ASYMPTOTIC ERROR OF THE LOG-SQUARED EKV INTERPOLATION

Result. Let v = (V_P − V_S)/φ_t. The charge-based forward current i of a long-channel MOSFET is given by

  i = q² + q,  2q + ln q = v.

The explicit interpolation

  j = [ln(1 + e^(v/2))]²

satisfies j/i → 1 for v → −∞ and for v → +∞. Its relative error ε = j/i − 1 obeys

  ε ≈ −e^(v/2)  for v → −∞,
  ε ≈ 2[ln(v/2) − 1]/v  for v → +∞,

where ≈ means that the ratio of the two sides tends to 1.

1. Premises and conventions

n-channel device, voltages referred to the bulk, temperature T, φ_t = k_B T/e₀ with e₀ the elementary charge. The coordinate s runs from source (s = 0) to drain (s = ℓ). Q > 0 is the magnitude of the inversion charge per area, and I > 0 is the current entering the drain.

(a) Gradual channel and charge sheet: I is the same at every s and is carried by drift and diffusion, with constant mobility μ and the Einstein relation.
(b) At fixed gate voltage, Q is linear in the surface potential ψ: dQ = −n C dψ, with constant slope factor n and oxide capacitance per area C.
(c) The electron quasi-Fermi potential is represented by a channel voltage V(s), equal to V_S at the source and V_D at the drain.

2. The two charge relations

With channel width W, premise (a) reads

  I = μW (Q dψ/ds − φ_t dQ/ds).

Insert dψ = −dQ/(nC):

  I ds = −μW [Q/(nC) + φ_t] dQ.

Integrate from source to drain with the normalised charge q = Q/(2nCφ_t):

  I = I_spec [(q_S² + q_S) − (q_D² + q_D)],  I_spec = 2nμC(W/ℓ)φ_t².

The source term is the forward current i = q² + q, with q = q_S.

The same current is I = μWQ dV/ds by premise (c). Equating the two forms and dividing by Q gives

  dV = −[1/(nC) + φ_t/Q] dQ,
  dV/φ_t = −(2 + 1/q) dq.

Integration leaves one constant at fixed gate voltage. Call it V_P and define it as the channel voltage at which 2q + ln q = 0. Then

  2q + ln q = (V_P − V)/φ_t,

and at the source the right side is v.

Since dv/dq = 2 + 1/q > 0, and v runs from −∞ to +∞ as q runs from 0 to ∞, each v has one q. Also q dv = (2q + 1) dq, so i is the integral of q over v from −∞.

3. Weak inversion, v → −∞

Put z = e^(v/2), so z → 0. The charge relation becomes

  q = z² e^(−2q).

Hence 0 < q < z², and expanding the exponential gives

  q = z² + O(z⁴),
  i = q + q² = z² + O(z⁴).

For the interpolation, ln(1 + z) = z − z²/2 + O(z³), so

  j = z² − z³ + O(z⁴).

Division gives

  ε = −z + O(z²) = −e^(v/2) + O(e^v).

The leading terms agree, and the interpolation lies below i for sufficiently negative v. The error decays exponentially.

4. Strong inversion: reduction to one exact difference

Put x = v/2 and L = ln x. The charge relation is

  x = q + ½ ln q.

Square it and subtract i = q² + q:

  D ≡ x² − i = q(ln q − 1) + ¼(ln q)².  (A)

This identity holds for every q > 0. For the interpolation, take e^x out of the logarithm:

  ln(1 + e^x) = x + ln(1 + e^(−x)).

Because 0 < ln(1 + e^(−x)) < e^(−x),

  j = x² + O(x e^(−x)).  (B)

The correction in (B) is smaller than any inverse power of x as x → ∞. The algebraic part of the error therefore comes from D: the interpolation retains x² and omits the logarithm in the charge relation as well as the linear term of i.

5. Strong inversion: expansion of the charge

At q = 1 the charge relation gives x = 1. Since q increases with x, x > 1 implies q > 1 and ln q > 0. Then q = x − ½ ln q gives q < x, hence ln q < L, and so

  x − L/2 < q < x.

As L/x → 0, q/x → 1. To refine this, write

  ln q = L + ln(1 − u),  u = (ln q)/(2x),  0 < u < L/(2x).

First pass: ln q = L + O(L/x).

Second pass: u = L/(2x) + O(L/x²), and ln(1 − u) = −u + O(u²), so

  ln q = L − L/(2x) + O(L²/x²),
  q = x − L/2 + O(L/x).

Insert both into (A). The first term is

  q(ln q − 1) = x(L − 1) − L/2 − L(L − 1)/2 + O(L²/x)
       = x(L − 1) − L²/2 + O(L²/x).

The second term is L²/4 + O(L²/x). Their sum is

  D = x(L − 1) − L²/4 + O(L²/x).  (C)

Thus i = x² − x(L − 1) + L²/4 + O(L²/x). Its leading term is x² = v²/4, the same as that of j.

6. Strong inversion: the relative error

Let a = D/x². From (C),

  a = (L − 1)/x − L²/(4x²) + O(L²/x³).

Since i = x²(1 − a), and by (B) j equals x² up to an exponentially small term,

  ε = 1/(1 − a) − 1 + O(e^(−x)/x) = a + a² + O(a³) + O(e^(−x)/x).

The square contributes (L − 1)²/x² at second order. Therefore

  ε = (L − 1)/x + [(L − 1)² − L²/4]/x² + O(L³/x³).

The bracket factorises as a difference of squares:

  ε = (L − 1)/x + (L/2 − 1)(3L/2 − 1)/x² + O(L³/x³).  (D)

With x = v/2 the first term is

  ε ≈ 2[ln(v/2) − 1]/v.

This proves the strong-inversion result. Using j instead of i as the denominator changes ε to ε/(1 + ε), which has the same leading term.

7. Consequences

Sign. For sufficiently large v the error is positive: the interpolation overestimates the current. In weak inversion it is negative. Both currents are continuous in v, so ε passes through zero between the two regimes.

Rate. The product vε tends to infinity as 2 ln(v/2), so ε decays more slowly than 1/v. For any p < 1, the product v^p ε tends to zero.

Maximum of the leading term. Its derivative is

  d/dx [(L − 1)/x] = (2 − L)/x².

The leading term rises until L = 2, which is v = 2e², and falls beyond it. Its maximum is e^(−2). At the same point the factor L/2 − 1 in (D) vanishes, so the second-order term is zero there.

How far into strong inversion must v lie before the leading term describes the error? The plot compares it with the full ε = j/i − 1: at the left edge the leading term is much too negative, but near its maximum, marked by the vertical line, the two curves almost coincide. Beyond it both fall slowly, and at v = 400 the leading term is still 2.1 percent.

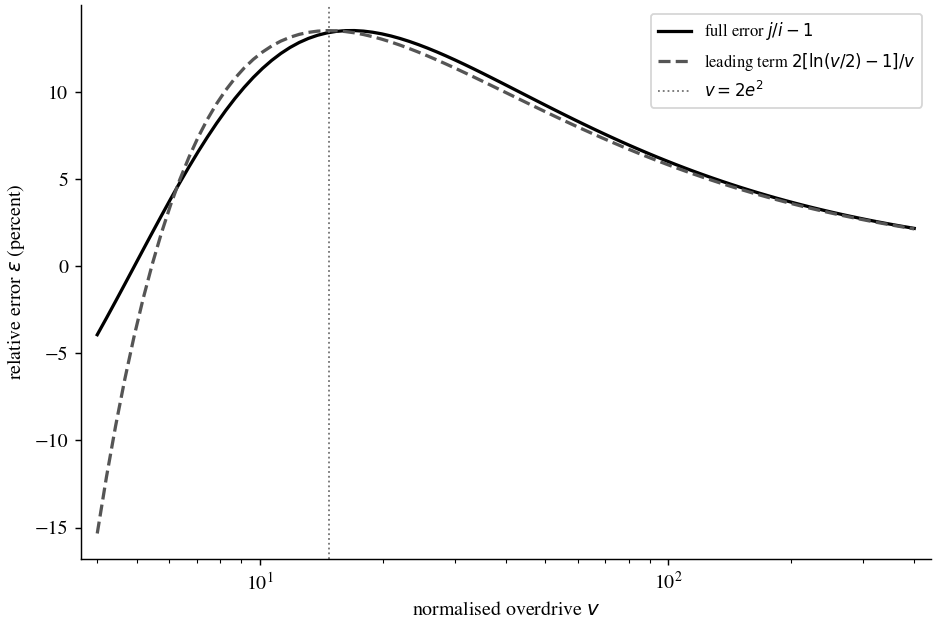

Absolute error. By (B) and (C), j − i ≈ x(L − 1). This difference grows without bound although the relative error tends to zero.

Error at imposed current. Suppose i is given and the interpolation is inverted to find the normalised overdrive v_a:

  √i = ln(1 + e^(v_a/2)),
  v_a = 2 ln(e^(√i) − 1) = 2√i + 2 ln(1 − e^(−√i)).

The last logarithm is exponentially small. From i = x²(1 − a),

  √i = x − (L − 1)/2 + O(L²/x).

Hence

  v − v_a = ln(v/2) − 1 + O(L²/x).

The voltage inferred from a given current is too low by an amount that grows logarithmically with v.

8. Numerical illustration: a silicon current mirror

Take a model silicon mirror of two n-channel transistors that satisfy the premises, with common gate and source voltages and identical parameters. Both are in forward saturation, represented by q_D = 0. The temperature is 400 K and V_P − V_S = 0.5 V. The specific current of each device is an assumed 100 nA.

Normalised overdrive:

  φ_t = 34.47 mV
  v = 14.51,  x = 7.253,  L = 1.981

Charge-based solution, from the root of 2q + ln q = v:

  q = 6.330
  i = q² + q = 46.40
  I = I_spec i = 4640 nA

Log-squared interpolation:

  j = 52.61
  I_spec j = 5261 nA

Relative error:

  from the two currents: ε = 13.39 percent
  from 2[ln(v/2) − 1]/v: 13.53 percent

The interpolation overestimates the current of each transistor. The overdrive lies just below v = 2e² = 14.78, where the leading term has its maximum of 13.53 percent. The second-order term of (D) contributes −0.035 percent.

Both transistors have the same v, so both currents are multiplied by the same factor 1 + ε. The interpolation thus leaves the mirror's current ratio at 1 while it shifts the current at a given voltage.

If instead the charge-based current I is imposed on the input transistor, inverting the interpolation gives an overdrive of 469.5 mV. This is 30.5 mV below the true value in the model; the leading formula φ_t[ln(v/2) − 1] gives 33.8 mV.